# Sodium ion with friction memory: turning a memory kernel into a Markov process

## Problem

A sodium ion drifts in the rinse water of a wafer bath. One Cartesian component $v$ of its velocity is modelled by the generalised Langevin equation

$$\dot v(t) = -\int_0^t K(t-s)\,v(s)\,ds + \xi(t),\qquad K(t)=\frac{\gamma}{\tau}\,e^{-t/\tau}\quad (t\ge 0).$$

Here $\xi$ is the random force divided by the ion mass $m$. It is a stationary Gaussian process of zero mean, independent of $v(0)$, with

$$\langle \xi(t)\,\xi(s)\rangle=\frac{k_BT}{m}\,K(|t-s|).$$

The initial velocity is drawn from the Maxwell distribution, so $\langle v(0)^2\rangle=k_BT/m$. No external force acts.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| ion mass | $m$ | 22.99 amu |
| temperature | $T$ | 300 K |
| memory time (assumed) | $\tau$ | 50 fs |
| integrated friction rate (assumed) | $\gamma$ | 80 ps⁻¹ |
| observation time | $t_{\rm obs}$ | 1 ps |
| time step | $h$ | 5 fs |

The two assumed parameters define a model ion, and the results below belong to that model.

**Tasks**

1. Replace the equation by two first-order equations driven by white noise, and state how to start them.
2. Find the velocity correlation $C(t)=\langle v(t)v(0)\rangle$. Does it oscillate? When does it first vanish, and how deep is its first minimum?
3. Find the diffusion coefficient $D$ and the mean square displacement at $t_{\rm obs}$.
4. Give an update rule for step $h$ that has no time-step error.

## Solution

### 1. The embedding

Collect everything on the right-hand side in one new variable, an acceleration:

$$z(t)=-\int_0^t K(t-s)\,v(s)\,ds+\xi(t),\qquad \dot v=z.$$

The exponential kernel obeys $\dot K=-K/\tau$. Differentiating the integral therefore gives back the same integral plus a boundary term $K(0)v=\gamma v/\tau$.

The noise needs an equation of its own. Let $\eta$ be white noise with $\langle\eta(t)\eta(s)\rangle=\delta(t-s)$, and try

$$\tau\dot\xi=-\xi+B\,\eta .$$

Its stationary solution is $\xi(t)=(B/\tau)\int_{-\infty}^t e^{-(t-u)/\tau}\eta(u)\,du$. For $t\ge s$ its correlation is

$$\langle\xi(t)\xi(s)\rangle=\frac{B^2}{\tau^2}\int_{-\infty}^{s}e^{-(t+s-2u)/\tau}\,du=\frac{B^2}{2\tau}\,e^{-(t-s)/\tau}.$$

This equals $(k_BT/m)K(t-s)$ if $B^2=2\gamma k_BT/m$. A Gaussian process is fixed by its mean and its correlation, so this $\xi$ has the required statistics. Adding the two contributions to $\tau\dot z$ gives

$$\boxed{\;\dot v=z,\qquad \tau\dot z=-z-\gamma v+\sqrt{\frac{2\gamma k_BT}{m}}\;\eta(t)\;}$$

The pair $(v,z)$ is Markovian, although $v$ alone has memory. The noise coefficient is constant, so the Itô and Stratonovich readings coincide.

**Starting values.** At $t=0$ the memory integral is empty, so $z(0)=\xi(0)$. Hence $z(0)$ is Gaussian, independent of $v(0)$, with variance $\gamma k_BT/(m\tau)$. Starting from $z(0)=0$ instead would give a noise whose variance is too small by the factor $1-e^{-2t/\tau}$.

**Stationarity.** With these starting values the second moments do not change:

- $\frac{d}{dt}\langle v^2\rangle=2\langle vz\rangle=0$.
- $\frac{d}{dt}\langle vz\rangle=\langle z^2\rangle-\frac{\gamma}{\tau}\langle v^2\rangle-\frac1\tau\langle vz\rangle=0$.
- $\frac{d}{dt}\langle z^2\rangle=-\frac{2}{\tau}\langle z^2\rangle-\frac{2\gamma}{\tau}\langle vz\rangle+\frac{2\gamma k_BT}{m\tau^2}=0$.

**Numbers.** The thermal factor is $k_BT/m=$ 1.08 × 10⁵ m²/s², so the root-mean-square velocity component is 329 m/s. The root-mean-square value of $z$ is $\sqrt{\gamma k_BT/(m\tau)}=$ 1.32 × 10¹⁶ m/s². Multiplied by $m$, this is a force of 5.03 × 10⁻¹⁰ N.

### 2. The velocity correlation

Multiply the original equation by $v(0)$ and average. The noise term drops out because $\xi$ is independent of $v(0)$:

$$\dot C(t)=-\int_0^tK(t-s)\,C(s)\,ds,\qquad C(0)=\frac{k_BT}{m}.$$

Use the Laplace transform $\hat C(s)=\int_0^\infty e^{-st}C(t)\,dt$, where $s$ is now the transform variable. The kernel transforms to $\hat K(s)=\gamma/(1+s\tau)$, and the convolution becomes a product:

$$\hat C(s)=\frac{k_BT/m}{s+\dfrac{\gamma}{1+s\tau}}=\frac{k_BT}{m}\,\frac{1+s\tau}{\tau s^2+s+\gamma}.$$

The poles are

$$s_\pm=\frac{-1\pm\sqrt{1-4\gamma\tau}}{2\tau}.$$

They are complex, and $C$ oscillates, when $4\gamma\tau>1$. Here $4\gamma\tau=$ 16.0, so the condition is met. At this friction rate the oscillation sets in above a memory time $1/(4\gamma)=$ 3.12 fs.

Define

$$\Omega=\frac{\sqrt{4\gamma\tau-1}}{2\tau}.$$

Completing the square in the denominator and inverting the transform gives

$$C(t)=\frac{k_BT}{m}\,e^{-t/(2\tau)}\left[\cos\Omega t+\frac{\sin\Omega t}{2\Omega\tau}\right].$$

The angular frequency is $\Omega=$ 38.7 rad/ps, the period is $2\pi/\Omega=$ 162 fs, and the envelope decays with the time constant $2\tau=$ 100 fs.

**First zero.** The bracket vanishes when $\tan\Omega t=-2\Omega\tau$. The first positive solution has $\Omega t$ between $\pi/2$ and $\pi$:

$$t_0=\frac{\pi-\arctan(2\Omega\tau)}{\Omega}=\text{ }$$ 47.1 fs.

**First minimum.** Differentiation, with $\Omega^2+1/(4\tau^2)=\gamma/\tau$, gives

$$\dot C(t)=-\frac{k_BT}{m}\,\frac{\gamma}{\tau\Omega}\,e^{-t/(2\tau)}\sin\Omega t .$$

The slope is zero at $t=0$ and next at $t_1=\pi/\Omega=$ 81.1 fs, where $C$ turns from falling to rising. The depth relative to the initial value is

$$\frac{C(t_1)}{C(0)}=-e^{-\pi/(2\Omega\tau)},$$

which is −0.444. At this delay the velocity is on average reversed. Without memory, $\dot v=-\gamma v+\sqrt{2\gamma k_BT/m}\,\eta$ gives $C(t)=(k_BT/m)e^{-\gamma t}$, which stays positive.

Time $t$ runs along the horizontal axis, and the curves show $C(t)/C(0)$ with and without memory at fixed $\gamma=$ 80 ps⁻¹, with $\tau=$ 50 fs for the curve with memory. With memory the correlation crosses zero at $t_0$, reaches its deepest point at $t_1$ and then oscillates with shrinking amplitude, while without memory it decays steadily towards zero.

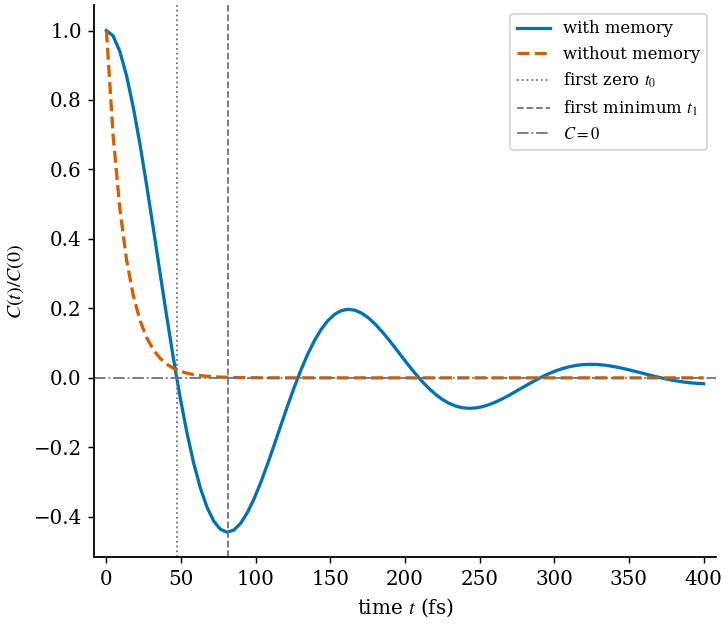

### 3. Diffusion and displacement

The displacement $\Delta x(t)=\int_0^t v\,ds$ of the stationary process has

$$\langle\Delta x^2(t)\rangle=2\int_0^t(t-u)\,C(u)\,du .$$

At long times its slope is $2D$, with

$$D=\int_0^\infty C(u)\,du=\hat C(0)=\frac{k_BT}{m\gamma}.$$

The memory time has dropped out: at fixed $\gamma$, memory reshapes $C(t)$ but leaves its area unchanged. The value is $D=$ 1.36 × 10⁻⁹ m²/s.

Memory does leave a trace in the constant offset. Since

$$\int_0^\infty u\,C(u)\,du=-\hat C'(0)=\frac{k_BT}{m}\,\frac{1-\gamma\tau}{\gamma^2},$$

the displacement approaches the line

$$\langle\Delta x^2(t)\rangle\to 2D\left(t+\tau-\frac1\gamma\right).$$

The time offset is $\tau-1/\gamma=$ 37.5 fs. It is positive here because $\gamma\tau>1$, so the line lies above $2Dt$. At $t_{\rm obs}$ the line gives 0.002814 nm², and the full integral gives 0.002814 nm². Both refer to one Cartesian component.

### 4. An update rule without time-step error

Write the embedded pair as $\dot X=AX+\text{noise}$, with

$$X=\begin{pmatrix}v\\z\end{pmatrix},\qquad A=\begin{pmatrix}0&1\\-\gamma/\tau&-1/\tau\end{pmatrix}.$$

The matrix $A+\frac{1}{2\tau}\mathbb 1$ squares to $-\Omega^2\,\mathbb 1$, so the exponential series sums to

$$P=e^{Ah}=e^{-h/(2\tau)}\left[\cos\Omega h\;\mathbb 1+\frac{\sin\Omega h}{\Omega}\left(A+\frac{1}{2\tau}\mathbb 1\right)\right].$$

The update is $X_{n+1}=PX_n+R_n$, with a fresh Gaussian pair $R_n$ of zero mean at each step. Its covariance $Q$ follows from stationarity, $\Sigma=P\Sigma P^{\mathsf T}+Q$, where $\Sigma$ is diagonal with entries $k_BT/m$ and $\gamma k_BT/(m\tau)$:

$$Q_{vv}=\frac{k_BT}{m}\left[1-P_{vv}^2-\frac{\gamma}{\tau}P_{vz}^2\right],\qquad Q_{vz}=\frac{k_BT}{m}\,\frac{\gamma}{\tau^2}\,P_{vz}^2,$$

$$Q_{zz}=\frac{k_BT}{m}\,\frac{\gamma}{\tau}\left[1-P_{zz}^2-\frac{\gamma}{\tau}P_{vz}^2\right].$$

For the given step:

| Entry | Value | Unit |
|---|---|---|
| $P_{vv}$ | 0.9807 | 1 |
| $P_{vz}$ | 4.726 | fs |
| $P_{zv}=-(\gamma/\tau)P_{vz}$ | −0.007562 | fs⁻¹ |
| $P_{zz}$ | 0.8862 | 1 |
| $\sqrt{Q_{vv}}$ | 16.3 | m/s |
| $\sqrt{Q_{zz}}$ | 5.57 × 10¹⁵ | m/s² |
| $Q_{vz}/\sqrt{Q_{vv}Q_{zz}}$ | 0.853 | 1 |

The last row shows that the two random increments must be drawn as a correlated pair. With $g_1,g_2$ independent standard Gaussian numbers, take

$$R_v=\sqrt{Q_{vv}}\,g_1,\qquad R_z=\frac{Q_{vz}}{\sqrt{Q_{vv}}}\,g_1+\sqrt{Q_{zz}-\frac{Q_{vz}^2}{Q_{vv}}}\;g_2 .$$

## Answers

- **Embedding:** $\dot v=z$ and $\tau\dot z=-z-\gamma v+\sqrt{2\gamma k_BT/m}\,\eta$, with $z(0)$ drawn with variance $\gamma k_BT/(m\tau)$.
- **Correlation:** oscillating, with first zero at 47.1 fs and a first minimum of −0.444 times $C(0)$ at 81.1 fs.
- **Diffusion:** $D=k_BT/(m\gamma)=$ 1.36 × 10⁻⁹ m²/s, and a mean square displacement of 0.002814 nm² per component after 1 ps.
- **Sampling:** $X_{n+1}=PX_n+R_n$, with $P$ and $Q$ from section 4.